Fixing the thickness of an infrared absorber

A uniform semiconductor layer has area A and thickness t. Light enters through one face, without reflection, and crosses the layer once. Each absorbed photon creates one electron-hole pair. The mean numbers of pairs thermally generated and recombining per unit volume and time are G and R. The optical and electrical areas are both A.

Conventions: λ is the vacuum wavelength, h is Planck's constant and c is the speed of light. Spectral densities are one-sided, so they are integrated over frequencies f > 0. The noise-equivalent power NEP is the rms signal power at which rms signal equals rms noise in a narrow bandwidth Δf. The detectivity is D* = √(AΔf)/NEP. The noise in this model comes from thermal generation and recombination alone.

PROBLEM 1. How much light becomes signal?

The absorption coefficient is α. Find the absorbed fraction η and the pair generation rate caused by a signal of rms power P.

Solution

The photon flux Φ obeys dΦ/dz = −αΦ, so Φ(t) = Φ(0) exp(−αt). The missing fraction has been absorbed:

η = 1 − exp(−αt).

One photon carries the energy hc/λ. The rms signal rate is therefore

s = ηPλ/(hc).

Pause and predict: a thicker layer absorbs more light. What else grows with t?

The volume At grows, and with it the number of thermal events per second, GAt. To weigh this against the signal, we need the noise of random events.

PROBLEM 2. How noisy is a stream of random events?

Independent events occur at mean rate r, as a Poisson process. Show that the spectral density of the rate fluctuations is S = 2r.

Solution

Events at different times are independent, so S does not depend on frequency. Its value follows from any convenient filter. Let each event produce the pulse

q(u) = exp(−u/θ)/θ for u > 0,

where θ is the filter time. Campbell's theorem for Poisson events gives the output variance

r ∫ q² du = r/(2θ).

In the frequency picture the filter has |Q|² = 1/(1 + (2πfθ)²), and its integral over f > 0 is 1/(4θ). The same variance is therefore S/(4θ). Equating the two gives S = 2r.

Pause and predict: generation adds pairs and recombination removes them. Do their noises cancel or add?

PROBLEM 3. Do the two noises add?

Let g = GAt be the mean generation rate of the whole layer. In the steady state the mean recombination rate is also g. Small deviations δN of the pair number relax with lifetime τ. Find the spectral density and variance of δN, and check the variance independently for a constant generation rate g and a recombination rate N/τ.

Solution

The deviation obeys

dδN/dt = −δN/τ + ξ₁ − ξ₂,

where ξ₁ and ξ₂ are the random parts of generation and recombination. They are taken as independent, each with the Poisson density 2g. The minus sign disappears on squaring, so the densities add to 4g. The relaxation multiplies this source density by τ²/(1 + (2πfτ)²):

S_N = 4gτ²/(1 + (2πfτ)²).

Integration over f > 0 gives the variance 4gτ²/(4τ) = gτ.

For the check, let p(N) be the probability of N pairs. Upward and downward flows between neighbouring states balance:

g p(N) = (N + 1) p(N + 1)/τ.

The solution is a Poisson distribution with mean gτ, whose variance is also gτ. The two routes agree. Without ξ₂ the first route would have given half that value.

Pause and predict: the lifetime τ shapes the noise. Will it appear in D*?

PROBLEM 4. From noise to detectivity

The electrical output is proportional to δN. Derive D* for equal generation and recombination rates.

Solution

The signal rate s enters the equation for δN at the same place as the random sources. Signal and noise are therefore multiplied by the same response, and τ cancels from their ratio. Equality of signal and noise requires

ηPλ/(hc) = √(4GAtΔf).

The power P that satisfies this is the NEP. Inserting it in D* = √(AΔf)/NEP gives

D* = [λ/(2hc)] η/√(Gt).

The area and bandwidth have cancelled as well.

Pause and predict: what happens to D* for very thin and very thick layers?

For small αt, η approaches αt and D* rises as √t. For large αt, η approaches 1 and D* falls as 1/√t. A maximum must lie between.

PROBLEM 5. The best thickness

With α and G fixed, find the thickness that maximizes D*, and the maximum itself.

Solution

Set x = αt. Then

D* = [λ/(2hc)] √(α/G) F(x), with F(x) = (1 − exp(−x))/√x.

The material enters through α/G, and the thickness through F. Differentiation gives

F′(x) = exp(−x) [1 + 2x − exp(x)]/(2x^(3/2)).

A stationary point with x > 0 satisfies exp(x) = 1 + 2x. To count the solutions, consider exp(x) − 1 − 2x. It starts from zero at x = 0, falls until x = ln 2, and then rises without bound. It thus has one positive zero, x₀. F rises before x₀ and falls after it, so x₀ is the maximum:

αt = x₀ = 1.26.

At this point exp(−x₀) = 1/(1 + 2x₀), which gives

η = 2x₀/(1 + 2x₀) = 0.715.

Half of F(x₀) is √x₀/(1 + 2x₀) = 0.319. The maximum is therefore

D*max = 0.319 (λ/hc) √(α/G).

How does the detectivity pass from its rise in thin layers to its fall in thick ones? The plot shows the factor F(x) against x = αt, with λ, α and G held fixed, together with its limits √x and 1/√x. The curve leaves the thin-layer limit, passes through a smooth maximum of 0.638 at x₀ = 1.26, and then approaches the thick-layer limit.

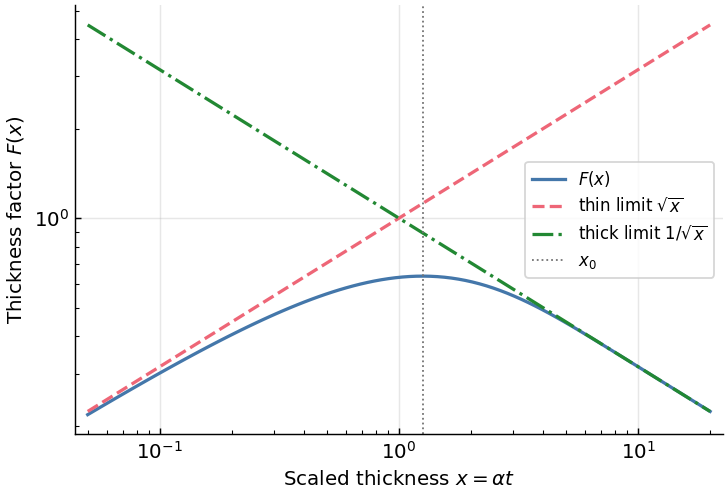

Pause and predict: if α/G becomes four times larger, by what factor does the best D* grow?

The square root gives a factor of 2. The ratio α/G is the figure of merit for comparing materials at the same wavelength, each at its own best thickness.

PROBLEM 6. Removing recombination noise

Now suppose that every pair is collected before it can recombine. Each collected pair, whether thermal or optical, gives an identical output pulse. Thermal generation remains a Poisson process with the same G. How do D* and the best thickness change?

Solution

The noise source is now generation alone, with density 2GAt instead of 4GAt. The common pulse shape cancels from the signal-to-noise ratio, and

D* = (λ/hc) η/√(2Gt).

This is √2 times the result of Problem 4 at every thickness. A constant factor does not move the maximum, so αt = x₀ still holds. The best value becomes

D*max = 0.451 (λ/hc) √(α/G).

Pause and predict: the remaining lever is G. If Auger processes set it, should the layer be intrinsic?

PROBLEM 7. Doping against Auger generation

Let n and p be the equilibrium electron and hole concentrations, with np = nᵢ². Auger recombination has the rate

R = Cₙn²p + Cₚnp².

The first term hands the released energy to an electron, the second to a hole. Find the doping that minimizes G, with nᵢ, Cₙ and Cₚ held fixed.

Solution

In equilibrium each process is balanced by its inverse, so G = R. Using np = nᵢ²,

G = nᵢ²(Cₙn + Cₚp).

The product of the two terms in the bracket is fixed at CₙCₚnᵢ². Their sum is smallest when they are equal, Cₙn = Cₚp. Hence

n = nᵢ√(Cₚ/Cₙ), p = nᵢ√(Cₙ/Cₚ),

Gmin = 2nᵢ³√(CₙCₚ).

For Cₙ > Cₚ the optimum has p > n, so the layer should be p-type. With fully ionized dopants, charge neutrality sets the net acceptor concentration to p − n.

Pause and predict: if nᵢ is halved, what happens to the best D*?

Gmin falls by a factor of 8, so D* rises by √8 at fixed α, Cₙ and Cₚ.

PROBLEM 8. A model HgCdTe detector

Apply the chain to a model layer of the HgCdTe kind at 300 K and λ = 10.6 µm. Its parameters at this temperature and wavelength are all assumed:

α = 1000 cm⁻¹
nᵢ = 3 × 10¹⁶ cm⁻³
Cₙ = 5 × 10⁻²⁵ cm⁶/s
Cₚ = 10⁻²⁵ cm⁶/s

Auger processes supply all thermal generation, and α is taken as independent of doping. Find the best doping, thickness and D*. Then find the NEP of a square element with side 100 µm in a bandwidth of 1 Hz.

Solution

Step 1: doping. Problem 7 gives n = 1.34 × 10¹⁶ cm⁻³ and p = 6.71 × 10¹⁶ cm⁻³. The net acceptor concentration is 5.37 × 10¹⁶ cm⁻³.

Step 2: generation. The minimum rate is

G = 2nᵢ³√(CₙCₚ) = 1.21 × 10²⁵ cm⁻³ s⁻¹.

Step 3: thickness. The optimum is

t = x₀/α = 12.6 µm.

Pause and predict: would twice this thickness double the detectivity, leave it alone or reduce it?

It reduces it. The factor is F(2x₀)/F(x₀) = 0.908, because the added noise outweighs the added absorption.

Step 4: detectivity. With generation and recombination noise,

D*max = 0.319 (λ/hc) √(α/G) = 1.55 × 10⁸ cm √Hz/W.

An intrinsic layer of the same thickness has G = nᵢ³(Cₙ + Cₚ). The optimum doping therefore raises D* by the factor 1.16 over the intrinsic layer.

If recombination noise is absent and G keeps the value of Step 2, Problem 6 gives 2.19 × 10⁸ cm √Hz/W.

Step 5: noise-equivalent power. With both noises present,

NEP = √(AΔf)/D*max = 6.45 × 10⁻¹¹ W.

These values belong to the model with its assumed parameters. They follow from the order of the chain: doping lowers G, the ratio α/G sets the attainable detectivity, and the thickness x₀/α attains it.